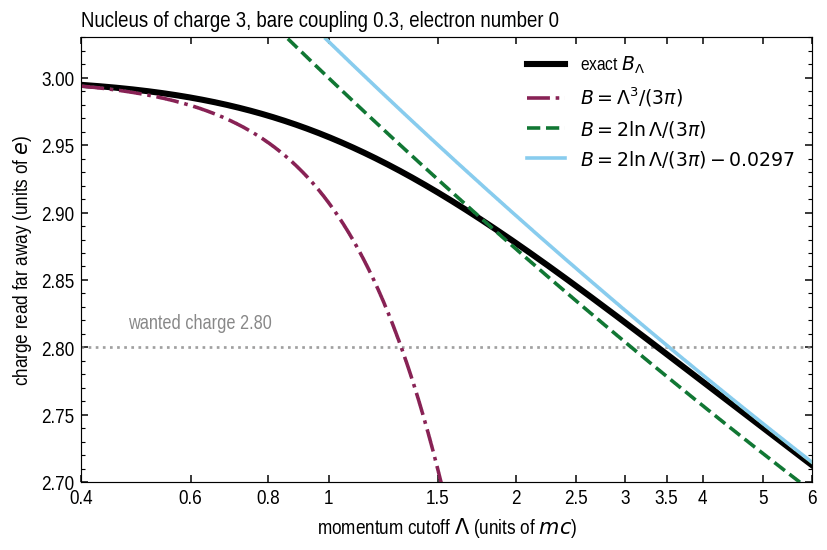

**Choosing a cutoff for a wanted charge.** In a model of the Dirac vacuum, the momentum cutoff $\Lambda$ excludes all electron states of higher momentum. It also sets how strongly the vacuum screens a nucleus, and so can be chosen to produce a given charge at large distance. The example is a mean-field model without exchange or quantized photons. Its bare coupling, $\alpha=0.3$, is far above nature's value of about $1/137$, so the cutoffs found here are settings for this model, not properties of real atoms.

The vacuum responds to the net charge, which includes its own response. For a nucleus of charge number $Z$ and electron number zero, this feedback gives the distant charge

$$Z_{\rm far}=\frac{Z}{1+\alpha B_\Lambda},$$

$$B_\Lambda=\frac1\pi\left[\frac23\,\mathrm{arsinh}\,\Lambda-\frac{2v}{3}+\frac{v^3}{9}\right],\qquad v=\frac{\Lambda}{\sqrt{1+\Lambda^2}},$$

with $\Lambda$ in units of $mc$, where $m$ is the electron mass and $c$ the speed of light.

**Reading the setting.** Suppose that a bare charge of 3 should appear as 2.80. The required screening strength is

$$B_\Lambda=\frac{3/2.80-1}{0.3}\approx0.238.$$

The cutoff that supplies it lies where the black curve meets the dotted line; read it on the horizontal axis, which is logarithmic.

The slope there gives the tolerance. Between $\Lambda=3$ and $\Lambda=4$ the black curve falls from about 2.82 to 2.775, or 0.045 per unit of $\Lambda$. Holding the charge within $\pm0.01$ therefore allows an error of about $\pm0.2$ in the cutoff. A reading by eye is good enough for that purpose; a tighter specification calls for solving the formula for $B_\Lambda$ numerically.

**Choosing an approximation.** The coloured curves replace $B_\Lambda$ by simpler expressions. Their cost is found by following each one to the dotted line, then moving vertically to the black curve, which shows the charge that this cutoff would really produce.

- The dark red curve proposes $\Lambda\approx1.3$. The true charge there is about 2.93, so only about a third of the wanted reduction is achieved. This cubic law describes small cutoffs, where few momentum states are available for virtual pairs.
- The green curve, a bare logarithm, proposes about 3.1 and delivers about 2.815.
- The light blue curve adds the constant that belongs to the logarithm at large $\Lambda$. It errs in the opposite direction, by about half as much.

The better asymptotic formula is not the better choice everywhere. Near $\Lambda=1.8$ the green curve crosses the black one, while the light blue curve lies visibly above both. The bare logarithm leaves out the constant $-0.0297$, but also a term $1/(3\pi\Lambda^2)$, which is about $+0.033$ at this cutoff. The two omissions nearly cancel; restoring only the constant spoils the balance. Further right the inverse-square term fades, and the corrected logarithm gains the advantage. The changeover is where the black curve runs midway between green and light blue. For a design to the right of that place, light blue is the better quick estimate; around the crossing, green is.

**What else the setting changes.** At fixed bare coupling, the interaction between distant charges is weakened by the same factor as the nuclear charge number. The setting for 2.80 therefore also fixes the observed coupling:

$$\alpha_{\rm obs}=0.3\times\frac{2.80}{3}=0.28.$$

The two cannot be chosen independently by moving $\Lambda$ alone. If the application prescribes the observed coupling as well, the bare coupling must be adjusted together with the cutoff, through

$$\frac1\alpha=\frac1{\alpha_{\rm obs}}-B_\Lambda.$$

The figure then has to be redrawn for the new $\alpha$, although $B_\Lambda$ itself remains the same function of the cutoff.